\section*{How the thermionic-field prefactor responds to bias, temperature and doping}

\textbf{Question.} A model of a Ni contact on n-GaN has a donor density of 5 × 10¹⁸ cm$^{-3}$ and a temperature of 300 K. Electrons cross from the semiconductor to the metal by thermionic-field emission. How does the factor in front of the exponentials change, in sign and size, when one of these changes is made?
\begin{enumerate}
\item The forward voltage is raised by 0.2 V.
\item The temperature is raised to 350 K.
\item The donor density is raised to 6 × 10¹⁸ cm$^{-3}$.
\item The donor density is halved.
\end{enumerate}
In changes 2 to 4 the voltage is readjusted so that the band bending $E_b$ stays fixed.

\subsection*{The result to be used}

Let $E$ be the electron energy of motion normal to the contact, measured from the conduction-band edge in the bulk, and let $\xi=E_c-E_F$ there. The barrier is the parabola of a fully depleted, uniformly doped layer, without image-force lowering. The band is parabolic with one isotropic mass $m^*$. For Boltzmann carriers, integration over the transverse energies gives the current density towards the metal,
\begin{equation}
J=\frac{A^*T}{k}\,e^{-\xi/kT}\int_0^{E_b}P(E)\,e^{-E/kT}\,dE,
\qquad A^*=\frac{4\pi q m^*k^2}{h^3}.
\end{equation}
With $u=E/E_b$, the WKB transmission $P=\exp(-2\int\kappa\,dx)$ of the parabola is
\begin{equation}
P=\exp\!\left[-\frac{E_b}{E_{00}}\,g(u)\right],\qquad
g(u)=\sqrt{1-u}-u\ln\frac{1+\sqrt{1-u}}{\sqrt u},
\end{equation}
\begin{equation}
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m^*\varepsilon}},
\end{equation}
where $N$ is the donor density and $\varepsilon$ the permittivity. The total exponent is $-\Phi$, with $\Phi=E/kT+(E_b/E_{00})\,g$. Since $g'(u)=-\operatorname{artanh}\sqrt{1-u}$, setting $\Phi'(E)=0$ gives the saddle energy
\begin{equation}
E_m=\frac{E_b}{\cosh^2\theta},\qquad \theta=\frac{E_{00}}{kT}.
\end{equation}
There $\Phi=(E_b/E_{00})\tanh\theta=E_b/E_0$, with $E_0=E_{00}\coth\theta$. From $g''=1/(2u\sqrt{1-u})$ the curvature is
\begin{equation}
\Phi''(E_m)=\frac{\cosh^2\theta}{2E_{00}E_b\tanh\theta}.
\end{equation}
The Gaussian integral contributes $\sqrt{2\pi/\Phi''}$, so that
\begin{equation}
J\simeq C\,e^{-\xi/kT}e^{-E_b/E_0},\qquad
C=\frac{A^*T}{k}\,\frac{2\sqrt{\pi E_{00}E_b\tanh\theta}}{\cosh\theta}.
\end{equation}
This requires the saddle to lie well inside the barrier. In units of the standard deviation $\sigma=1/\sqrt{\Phi''}$, its distances from the two ends are
\begin{equation}
\frac{E_m}{\sigma}=\sqrt{\frac{E_b}{E_{00}\sinh2\theta}},\qquad
\frac{E_b-E_m}{\sigma}=\sqrt{\frac{E_b\sinh^3\theta}{2E_{00}\cosh\theta}}.
\end{equation}

\subsection*{Reasoning before calculation}

The prefactor is $A^*T/k$ times the width of the energy window through which the current flows. To separate the influences, insert $E_{00}=kT\theta$:
\begin{equation}
C\propto m^*\,T^{3/2}E_b^{1/2}F(\theta),\qquad
F(\theta)=\frac{\sqrt{\theta\tanh\theta}}{\cosh\theta}.
\end{equation}
The logarithmic slope of $F$ is
\begin{equation}
D(\theta)=\frac{d\ln F}{d\ln\theta}
=\frac12+\frac{\theta}{\sinh2\theta}-\theta\tanh\theta .
\end{equation}
Because $\theta\propto N^{1/2}T^{-1}$, the responses at fixed mass and permittivity are
\begin{equation}
\frac{\partial\ln C}{\partial\ln E_b}=\frac12,\qquad
\frac{\partial\ln C}{\partial\ln T}=\frac32-D,\qquad
\frac{\partial\ln C}{\partial\ln N}=\frac D2 .
\end{equation}

\textbf{Change 1: more forward voltage.} The band bending falls by $q\,\Delta V$. The saddle keeps its fractional height, and the window narrows as $\sqrt{E_b}$. The prefactor falls.

\textbf{Change 2: higher temperature.} For $\theta>0$ the second term of $D$ is below $1/2$ and the third is negative, so $D<1$. The temperature exponent $3/2-D$ therefore exceeds $1/2$, and the prefactor rises.

\textbf{Changes 3 and 4: doping.} Two tendencies compete. At small $\theta$, $F\simeq\theta$, and more doping widens the window. At large $\theta$, $F\simeq2\sqrt\theta\,e^{-\theta}$, and more doping narrows it. Since $D$ falls steadily from 1 towards $-\infty$, $F$ has one maximum, at $\theta=$ 1.01. The sign of a doping response depends on where the contact stands relative to this value.

\subsection*{Numbers for the starting state}

The model takes an assumed mass $m^*=$ 0.2 $m_e$ and an assumed band bending $E_b=$ 1 eV. The relative permittivity of GaN along $c$ is 10.4 (compiled value, Ioffe Institute). These give
\begin{itemize}
\item $E_{00}=$ 28.8 meV, $kT=$ 25.9 meV and $\theta=$ 1.11;
\item $E_m=$ 0.352 eV and $E_0=$ 35.7 meV;
\item $C=$ 2.68 × 10⁷ A/cm$^2$ and $D=$ −0.154.
\end{itemize}
The contact stands just beyond the maximum of $F$, which belongs to a donor density of 4.11 × 10¹⁸ cm$^{-3}$ at this temperature. A small increase in doping therefore lowers $C$. Halving the doping crosses the maximum, so the local slope cannot settle the sign of change 4; $F$ must be evaluated at both ends.

In the starting state and after each change, the saddle is more than two standard deviations from either end of the barrier. With full donor ionisation it also lies more than $8kT$ above the Fermi level, which supports the Boltzmann form there. For the starting state, numerical integration from the band edge to the barrier top, with the Fermi--Dirac supply $\ln[1+e^{-(E+\xi)/kT}]$ in place of the Boltzmann factor, gives 0.984 times the steepest-descent current.

\subsection*{Calculation of the four changes}

The local estimate raises the ratio of the changed parameter to its logarithmic slope in the starting state. The next column evaluates the full formula for $C$. The last column gives the factor by which $e^{-E_b/E_0}$ changes.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Local estimate for $C$ & Full ratio of $C$ & Ratio of $e^{-E_b/E_0}$\\
\hline
1. Voltage up & 0.894 & 0.894 & 269\\
2. Temperature up & 1.29 & 1.27 & 9.08\\
3. Doping up & 0.986 & 0.979 & 3.86\\
4. Doping halved & 1.05 & 0.966 & 0.0136\\
\hline
\end{tabular}
\end{center}

Changes 1 to 3 have the signs found by reasoning. In change 4 the local estimate predicts a rise, while the full formula gives a fall: the contact passes over the maximum and ends lower on the other side. Raising the doping to 6 × 10¹⁸ cm$^{-3}$ and halving it thus both reduce the prefactor.

Against the full formula for $C$, the local estimate holds only near the starting density, where the two curves touch. Both are plotted against donor density relative to the starting value of $C$, with $T=$ 300 K, $E_b=$ 1 eV, $m^*=$ 0.2 $m_e$ and a relative permittivity of 10.4 held fixed. Towards lower doping the estimate keeps rising, while the full result passes its maximum at 4.11 × 10¹⁸ cm$^{-3}$ and drops below its starting value before the doping is halved.

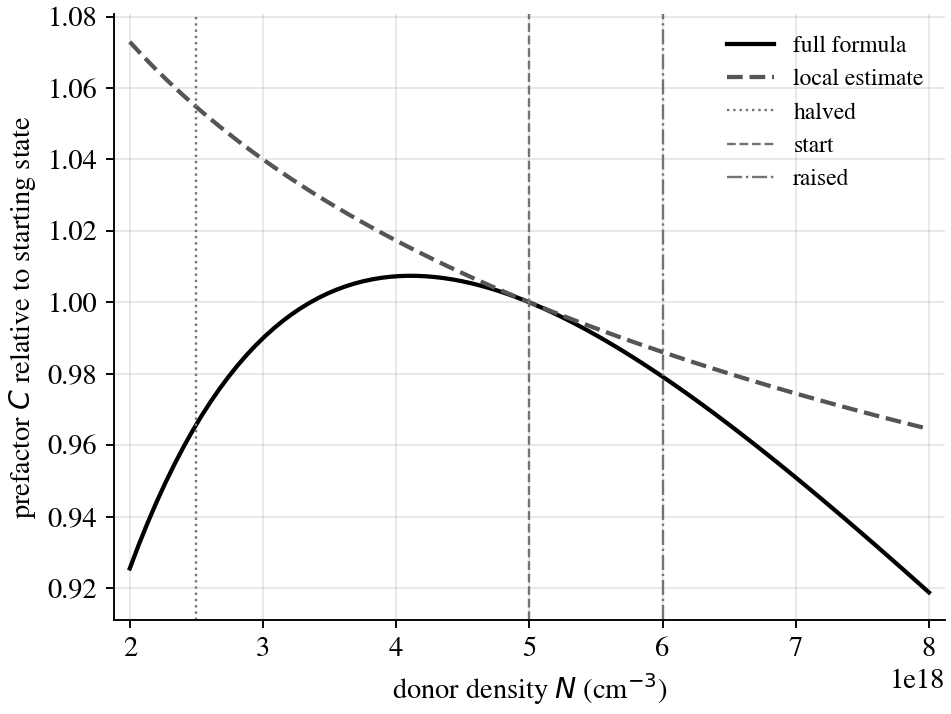

A smaller prefactor does not imply a smaller current. In changes 1 and 3 the exponential rises by more than $C$ falls. For change 1, $\xi$ is constant, and the current towards the metal is multiplied by 241. For changes 2 to 4, the current ratio also contains the change of $e^{-\xi/kT}$.

\subsection*{Consequence for a forward current plot}

With $dE_b=-q\,dV$, the prefactor enters the slope of the logarithmic plot:
\begin{equation}
\frac{d\ln J}{dV}=q\left(\frac1{E_0}-\frac1{2E_b}\right).
\end{equation}
In the starting state, the inverse slope corresponds to an energy of 36.4 meV, whereas $E_0$ is 35.7 meV. Reading the inverse slope directly as $E_0$ therefore overestimates $E_0$. Dividing $J$ by $\sqrt{E_b}$ before taking the logarithm removes this shift, because the remaining voltage dependence is $e^{-E_b/E_0}$.